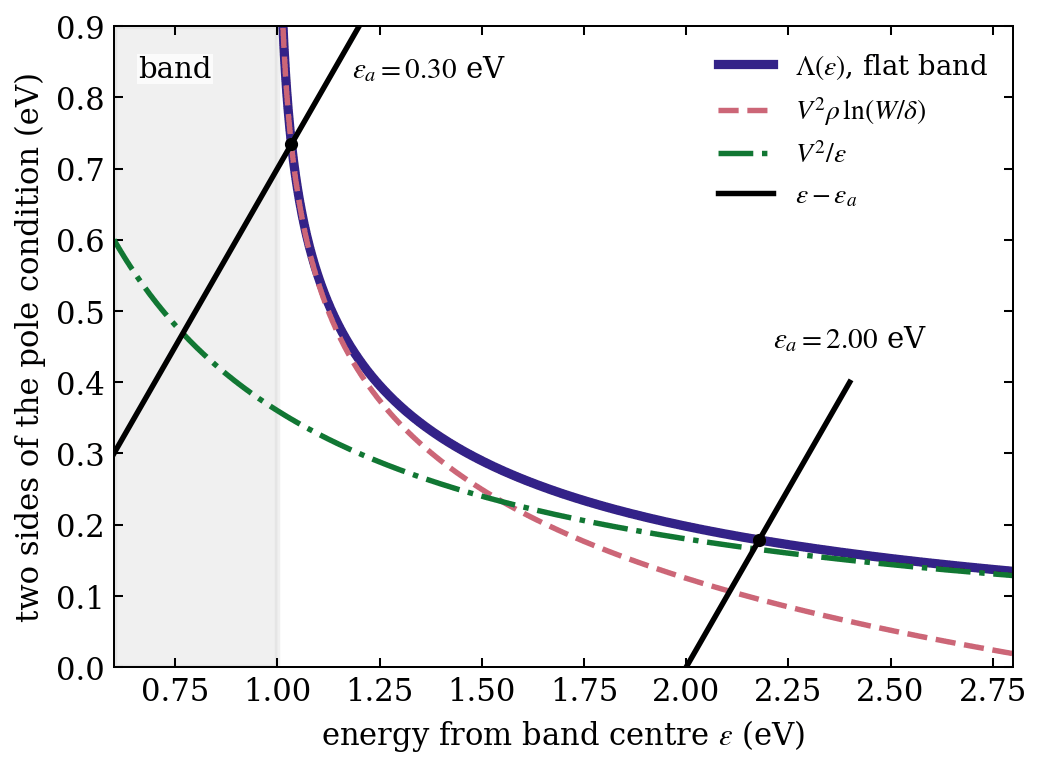

Next, replace the model's flat metal band with a computed density of states at the contact site, and track the bound state that an adsorbate level $\varepsilon_a$ forms above the band. That state sits where a black line meets the level shift $\Lambda$. Which input deserves the effort depends on $\varepsilon_a$.

**A. Resolve the band edge.** Best for the left-hand line: the salmon curve, logarithmic in the distance $\delta$ from the edge, lies on the blue one at the dot. Use an energy grid much finer than the dot's distance from the grey region. The flat band ends abruptly; if the computed density fades smoothly to zero, $\Lambda$ stays finite and this state may disappear.

**B. Compute only the total squared coupling $V^2$ and the band's mean energy.** Best for the right-hand line: the green curve, with the whole band collapsed to its centre, misplaces the state by only about 0.01 eV.

**C. Integrate over the full band.** Best in between. Where salmon and green cross, both lie about 0.04 eV below blue. From the blue curve directly above that crossing, a line of unit slope runs down to zero near $\varepsilon_a=1.3$ eV.

Run B first, at 2.00 eV; then C at 1.3 eV; finally A at 0.30 eV.